# Generalised central limit theorem for quantum Monte Carlo estimators

## Statement

Let $Y_1,\dots,Y_M$ be independent samples of a real variable $Y$ with mean $\mu$ and tails

$$P(\pm Y>y)\simeq c_\pm\,y^{-\alpha}\quad(y\to\infty),\qquad 1<\alpha<2,\tag{1}$$

where $c=c_++c_->0$. A probability density falling as $|y|^{-1-\alpha}$ has such tails, and its variance is infinite. Define the tail scale $b=c^{1/\alpha}$ and the skewness $\beta=(c_+-c_-)/c$.

**Theorem.** For the sample mean $\bar Y$, the scaled error $(\bar Y-\mu)/w$ converges in distribution as $M\to\infty$ to the $\alpha$-stable variable $S$ with

$$\langle e^{i\kappa S}\rangle=\exp\left[-|\kappa|^\alpha\left(1-i\beta\,\mathrm{sgn}\,\kappa\,\tan\frac{\pi\alpha}{2}\right)\right].\tag{2}$$

The width is

$$w=K_\alpha^{1/\alpha}\,b\,M^{1/\alpha-1},\qquad K_\alpha=\Gamma(1-\alpha)\cos\frac{\pi\alpha}{2}=\frac{\pi}{2\Gamma(\alpha)\sin(\pi\alpha/2)}.\tag{3}$$

**Application.** In variational Monte Carlo, the Pulay term of the force, the squared deviation of the local energy and the bare Coulomb force have density exponent $5/2$, under the premises given below. For each of them $\alpha=3/2$, $K_{3/2}=\sqrt{2\pi}$ and

$$w=\gamma M^{-1/3},\qquad\gamma=(2\pi)^{1/3}b.\tag{4}$$

Halving $w$ takes eight times as many samples.

**Regimes.** In a model that adds a normal core of standard deviation $\sigma\gg b$ to the nodal tail, the error crosses over from $M^{-1/2}$ to $M^{-1/3}$ near $M=(\sigma/b)^6/(32\pi^2)$. For $\beta\ne0$, discarding the contributions near the node leaves the optimal root-mean-square error proportional to $M^{-1/3}$. If the core has nonzero mean, the compensated cutoff (13), which cancels the leading bias, gives $M^{-3/7}$ at large $M$.

## Proof of the theorem

Shift $Y$ so that $\mu=0$, which leaves $c_\pm$ unchanged. The characteristic function $\varphi(k)=\langle e^{ikY}\rangle$ then obeys $\varphi-1=\langle e^{ikY}-1-ikY\rangle$. For $k>0$, integration by parts and the substitution $t=ky$ turn the contribution of positive $Y$ into

$$ik^\alpha\int_0^\infty(e^{it}-1)\,t^{-\alpha}\left[(t/k)^\alpha P(Y>t/k)\right]dt.$$

The bracket is bounded and tends to $c_+$ as $k\to0$. The rest of the integrand is absolutely integrable for $1<\alpha<2$, so dominated convergence applies. Rotating the contour onto the imaginary axis gives

$$i\int_0^\infty(e^{it}-1)\,t^{-\alpha}dt=-\Gamma(1-\alpha)\,e^{-i\pi\alpha/2}.\tag{5}$$

Negative $Y$ contributes the complex conjugate with weight $c_-$. Hence

$$\ln\varphi(k)=-K_\alpha c\,k^\alpha\left(1-i\beta\tan\frac{\pi\alpha}{2}\right)+o(k^\alpha),$$

and $\varphi(-k)$ is the conjugate of $\varphi(k)$. By independence, the error of the mean has the characteristic function $\varphi_M(k)=\varphi(k/M)^M$. At $k=\kappa/w$ its logarithm tends to the exponent in (2), and Lévy's continuity theorem completes the proof.

## Tails at nodes and nuclei

Configurations are drawn independently from $\Psi^2$, with $\Psi$ real and normalised. The local energy is $E_L=H\Psi/\Psi$, and its mean $E$ is treated as known. For a nuclear coordinate $\lambda$, differentiating $E$ with $H$ Hermitian gives

$$-\frac{dE}{d\lambda}=-\langle\partial_\lambda H\rangle+\langle Y_P\rangle,\qquad Y_P=-2(E_L-E)\,\partial_\lambda\ln|\Psi|.$$

The first term is the mean bare force, and $Y_P$ is the Pulay term.

**Nodes.** With two electrons of equal spin, antisymmetry forces $\Psi$ to change sign. Let $x$ be the signed distance from the nodal surface $\Sigma$ in configuration space. Assume that $\Psi$ is smooth there with $A=|\nabla\Psi|\neq0$, that the following expansions can be integrated over $\Sigma$, and that no other region contributes to the leading tails of $E_L$ and $Y_P$:

$$\Psi\simeq Ax,\qquad E_L-E\simeq\frac ax,\qquad\partial_\lambda\ln|\Psi|\simeq\frac\eta x,\qquad Y_P\simeq\frac B{x^2}.$$

Here $a=H\Psi/A$, $\eta=\partial_\lambda\Psi/A$ and $B=-2a\eta$ are evaluated on $\Sigma$. Assume also that $B$, and hence $a$, is nonzero on a part of $\Sigma$ with positive area. The divergence of $Y_P$ has the same sign on both sides of the node.

Integrating $A^2x^2$ across the node gives, for small $d$,

$$P(|x|<d)\simeq(d/\ell)^3,\qquad\ell^{-3}=\frac23\int_\Sigma A^2\,d\Sigma.$$

Write $\langle\cdot\rangle_\Sigma$ for the surface average with weight $A^2$. The event $|Y_P|>y$ is $|x|<(|B|/y)^{1/2}$, so its probability falls as $y^{-3/2}$. The event $|E_L-E|>y$ has probability $\langle|a|^3\rangle_\Sigma/(\ell y)^3$. Thus $E_L$ has finite variance, while $(E_L-E)^2$ has $\alpha=3/2$, since by assumption $a$ does not vanish on the whole node.

The sample variance is the sample mean of $(E_L-E)^2$ minus $(\bar E_L-E)^2$. The subtracted term is of order $1/M$ by the ordinary central limit theorem, so the sample variance obeys (4).

**Nuclei.** An electron at distance $r$ from a nucleus of charge $Ze_0$, at angle $\theta$ to the displacement axis, exerts the force component $Q\cos\theta/r^2$. Here $Q=Ze_0^2/(4\pi\varepsilon_0)$ and $e_0$ is the elementary charge. If the electron density is continuous at the nucleus, with value $n>0$, each tail has probability

$$\frac{2\pi n}{3}\int_0^1\left(\frac{Q\cos\theta}{y}\right)^{3/2}d\cos\theta=\frac{4\pi n}{15}\left(\frac Qy\right)^{3/2}.$$

The three sets of constants are:

| Estimator | $c$ | $\beta$ |
|---|---|---|
| Pulay term | $\langle\lvert B\rvert^{3/2}\rangle_\Sigma/\ell^3$ | $\langle B\lvert B\rvert^{1/2}\rangle_\Sigma/\langle\lvert B\rvert^{3/2}\rangle_\Sigma$ |
| Sample variance of $E_L$ | $\langle\lvert a\rvert^3\rangle_\Sigma/\ell^3$ | $1$ |
| Bare force | $8\pi nQ^{3/2}/15$ | $0$ |

## Dimensional analysis and a nodal model

By (1), $c$ has the dimension of $Y^\alpha$, so $b$ is the scale that the tail supplies. One sample in $M$ exceeds the level at which $Mcy^{-\alpha}=1$, namely $y=bM^{1/\alpha}$. Dividing by $M$ reproduces (3) up to its numerical factor.

For the Pulay term, $a$ is an energy times a length and $\eta$ is a pure number. For constant $|B|$ the tail scale is the force $b=|B|/\ell^2$.

To obtain corrections at finite $M$, assume the model

$$Y=G+\frac{s\,b}{u^2}.\tag{6}$$

The scaled distance $u=|x|/\ell$ has density $3u^2$ on $(0,1)$. The sign $s=\pm1$ has probabilities $(1\pm\beta)/2$. The regular part $G$ is normal, with mean $\mu_0$ and variance $\sigma^2$. The three variables are independent, so $\mu=\mu_0+3\beta b$. The error in units of $b$ depends on the pure numbers $M$, $\sigma/b$ and $\beta$.

The variable $W=u^{-2}$ has $P(W>y)=y^{-\alpha}$ for $y\ge1$, with $\alpha=3/2$. For general $\alpha$, integrate $e^{iqy}-1-iqy$ against its density $\alpha y^{-1-\alpha}$ over $(0,\infty)$ using (5), and subtract the part over $(0,1)$ term by term. For $q>0$,

$$\langle e^{iqW}\rangle=-\Gamma(1-\alpha)e^{-i\pi\alpha/2}q^\alpha+\sum_{j=0}^\infty\frac{\alpha}{\alpha-j}\frac{(iq)^j}{j!}.\tag{7}$$

At $\alpha=3/2$, averaging over $s$ gives $1+3i\beta q-\sqrt{2\pi}\,(1+i\beta)q^{3/2}+\tfrac32q^2+O(q^3)$. Set $q=bk$, take the logarithm, include $G$ and remove the mean:

$$\ln\varphi(k)=-(1+i\beta)(\gamma k)^{3/2}-\tfrac12vk^2+O\big((bk)^{5/2}\big),\qquad v=\sigma^2-(3+9\beta^2)b^2.\tag{8}$$

The coefficient $v$ can have either sign.

## Sample size

Define the width $\Delta$ as the reciprocal of the smallest $k>0$ at which $|\varphi_M(k)|=1/e$. It equals $w$ for the stable law, and the standard deviation divided by $\sqrt2$ for a normal law. Equation (8) gives

$$\left(\frac w\Delta\right)^{3/2}+\rho\left(\frac w\Delta\right)^2=1,\qquad\rho=\frac{v}{2\gamma^2M^{1/3}}.\tag{9}$$

The omitted term is of order $M(b/M\Delta)^{5/2}$, which is at most of order $M^{-2/3}$ when $\Delta$ is comparable to $w$ or larger.

For $v>0$, introduce the normal width $g=\sqrt{v/2M}$. Then $\rho=(g/w)^2=(M_\times/M)^{1/3}$, and the two widths are equal at

$$M_\times=\frac{v^3}{32\pi^2b^6}.\tag{10}$$

Expanding the solution of (9) about each of its two terms gives

$$\Delta\simeq g\left[1+\frac12\left(\frac{M}{M_\times}\right)^{1/4}\right]\quad(1\ll M\ll M_\times),$$

$$\Delta\simeq w\left[1+\frac23\left(\frac{M_\times}{M}\right)^{1/3}\right]\quad(M\gg M_\times).$$

At $M=M_\times$, (9) gives $\Delta/w$ = 1.49. The correction in the stable regime falls to one tenth at $M=(20/3)^3M_\times$.

## Tail strength

For a weak tail, $b\ll\sigma$, (10) becomes

$$M_\times\simeq\frac{(\sigma/b)^6}{32\pi^2}\left[1-9(1+3\beta^2)\frac{b^2}{\sigma^2}\right].$$

Halving $b$ at fixed $\sigma$ therefore delays the crossover by a factor of about $2^6$. Reducing $b$ and $\sigma$ by a common factor reduces $\Delta$ by that factor and leaves $M_\times$ unchanged.

For a strong tail, $(3+9\beta^2)b^2>\sigma^2$, the coefficient $v$ is negative and (9) has no normal regime. The expansion $\Delta\simeq w(1+2\rho/3)$ still holds at large $M$, so $\Delta$ approaches $w$ from below.

## Skewness

Apply the Gil-Pelaez inversion formula to (2) at $\alpha=3/2$ and substitute $t=\kappa^{3/2}$:

$$P(S<0)=\frac12+\frac1\pi\int_0^\infty e^{-\kappa^{3/2}}\sin(\beta\kappa^{3/2})\frac{d\kappa}{\kappa}=\frac12+\frac{2}{3\pi}\arctan\beta.\tag{11}$$

This is $\tfrac12+2\beta/(3\pi)$ for small $\beta$ and $\tfrac23-(1-\beta)/(3\pi)$ near $\beta=1$. As $M\to\infty$, the sampled bare force falls on either side of its mean with equal probability. The sample variance of $E_L$ falls below the true variance with probability $2/3$.

## Tail index

As $\alpha\to1$, (3) gives $K_\alpha\simeq(\pi/2)[1+C_E(\alpha-1)]$, where $C_E$ is Euler's constant. The factor in $M$ needed to halve $w$ is $2^{\alpha/(\alpha-1)}$, which diverges in this limit.

For the opposite limit put $\alpha=2-\delta$ and take $Y=sbW$ with $\beta=0$. Equation (7) gives

$$\varphi=1-K_\alpha q^{2-\delta}+\frac{2-\delta}{2\delta}\,q^2+O(q^4).$$

Since $K_\alpha=1/\delta+1-C_E+O(\delta)$, the poles cancel as $\delta\to0$ and leave

$$\varphi\simeq1-q^2\left[\ln(1/q)+\tfrac32-C_E\right].$$

The condition $M\ln\varphi=-1$ with $q=b/(M\Delta)$ then yields $\Delta\simeq b\sqrt{\ln M/(2M)}$, to leading order in $\ln M$.

For small nonzero $\delta$, this form requires $\delta\ln(1/q)\ll1$, where $\ln(1/q)\simeq\tfrac12\ln M$. The crossover to the power law (3) thus lies at $\ln M$ of order $2/\delta$.

## Cutoff distance

In model (6), replace $Y$ by $Yf(u/h)$, where $h\ell$ is a cutoff distance and $h<1$. The function $f(t)$ is bounded, equals $1$ for $t\ge1$, and has a finite $J=1+\int_0^1f^2t^{-2}dt$. The bias is

$$D=3\beta bh\int_0^1(f-1)\,dt+3\mu_0h^3\int_0^1t^2(f-1)\,dt.$$

The second moment is

$$3\int_0^1\left[(\sigma^2+\mu_0^2)u^2+2\beta b\mu_0+\frac{b^2}{u^2}\right]f(u/h)^2\,du.$$

Its last term contributes $3b^2(J/h-1)$. Subtracting the squared mean gives the variance

$$V=\frac{3Jb^2}{h}+v+O(h).$$

For $v>0$, the nodal term exceeds $v$ when $h<3Jb^2/v$. The mean square error of the sample mean is $R^2=D^2+V/M$.

**Sharp cutoff.** With $f=0$ for $t<1$, one has $J=1$ and $D=-3\beta bh-\mu_0h^3$. For $\beta\neq0$ and large $M$, minimising $9\beta^2b^2h^2+3b^2/(hM)$ gives

$$h=(6\beta^2M)^{-1/3},\qquad R^2=27\beta^2b^2h^2+\frac vM+O(M^{-4/3}).\tag{12}$$

The variance is finite, but $R$ still falls as $M^{-1/3}$.

**Compensated cutoff.** The choice $f=4t-3t^2$ for $t<1$ makes $\int_0^1(f-1)\,dt$ vanish, and gives $J=8$ and $D=\mu_0h^3/5$. For $\mu_0\ne0$ and large $M$, minimising $\mu_0^2h^6/25+24b^2/(hM)$ gives

$$h=\left(\frac{100\,b^2}{\mu_0^2M}\right)^{1/7},\qquad R^2=\frac{28\,b^2}{hM}+\frac vM+O(M^{-8/7}).\tag{13}$$

The leading term of $R$ falls as $M^{-3/7}$.

## Numbers for a model hydride bond

Consider the force on the proton of a hydride bond, such as Li–H or the Si–H bond of silane, and represent its Pulay term by model (6). All parameters are assumed, and the results belong to the model:

- nodal length $\ell$ = 1.5 Å;
- constant magnitudes $|a|$ = 2 eV Å and $|\eta|$ = 0.5, with skewness $\beta$ = 0.5;
- regular part $\mu_0$ = 2 eV/Å and $\sigma$ = 10 eV/Å;
- electron density at the proton $n$ = 2 Å$^{-3}$.

The Pulay term then has $b$ = 0.889 eV/Å, $\gamma$ = 1.64 eV/Å and $\sqrt v$ = 9.79 eV/Å. The crossover lies at $M_\times$ = 5700, and the correction in the stable regime reaches one tenth at $M$ = 1.7 × 10⁶. Solving (9) gives:

| $M$ | $g$ (meV/Å) | $w$ (meV/Å) | $\Delta$ (meV/Å) |
|---|---|---|---|
| 100 | 692 | 353 | 818 |
| 1 × 10⁴ | 69.2 | 76.1 | 108 |
| 1 × 10⁶ | 6.92 | 16.4 | 18.2 |
| 1 × 10⁸ | 0.692 | 3.53 | 3.62 |

In the first row, the series (7) gives $\ln|\varphi_M(1/\Delta)|$ = −1.003, against the value $-1$ imposed by (9). In the last row, $\Delta$ exceeds the normal extrapolation $g$ by a factor of 5.23. By (11), the limiting probability that the sampled Pulay term lies below its mean is 0.598.

The width $\Delta$ bends slowly, over several decades of $M$, from near the normal line $g\propto M^{-1/2}$ onto the stable line $w\propto M^{-1/3}$, and stays above both. The plot shows these three widths for the model Pulay term at fixed $b$ = 0.889 eV/Å, $\sigma$ = 10 eV/Å and $\beta$ = 0.5. The two lines cross at $M_\times$ = 5700, beyond which the normal extrapolation underestimates the error by a growing factor.

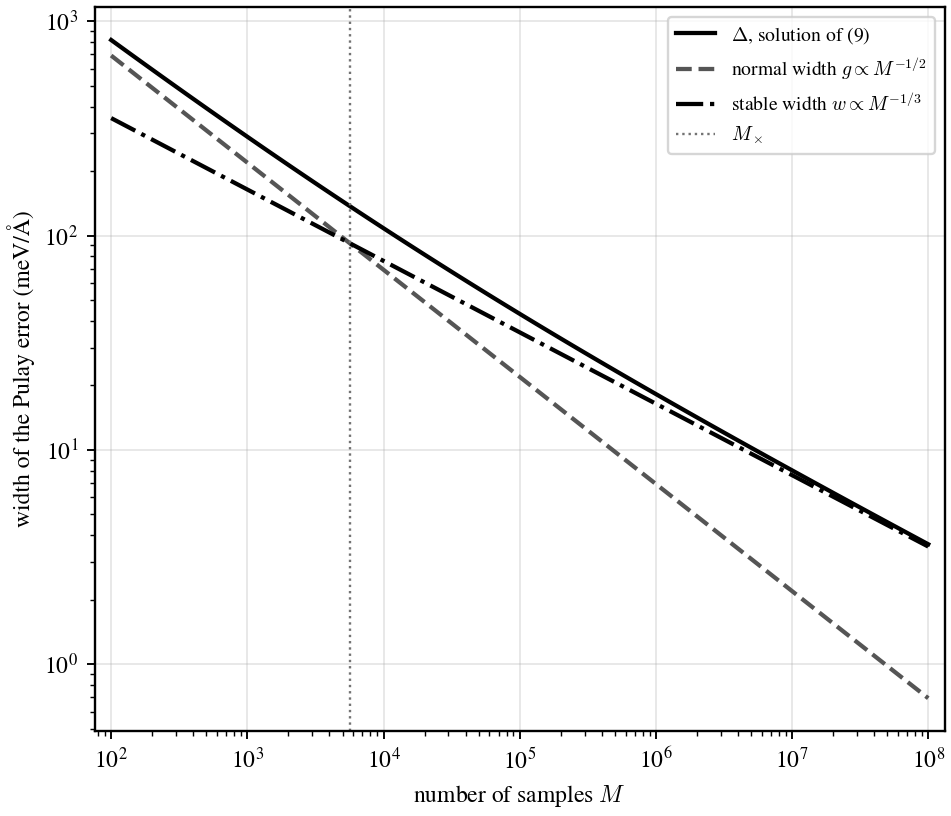

At $M$ = 1 × 10⁶, the width (4) of the sample variance of $E_L$ is 0.0328 eV². That of the bare force, with $Z=1$, is 595 meV/Å, or 36.3 times the stable width of the Pulay term.

For the Pulay term at the same $M$, the sharp cutoff (12) has its optimum at $h\ell$ = 0.0131 Å and gives $R$ = 22.4 meV/Å. The compensated cutoff (13) has its optimum at $h\ell$ = 0.319 Å and gives the smaller error $R$ = 14.1 meV/Å.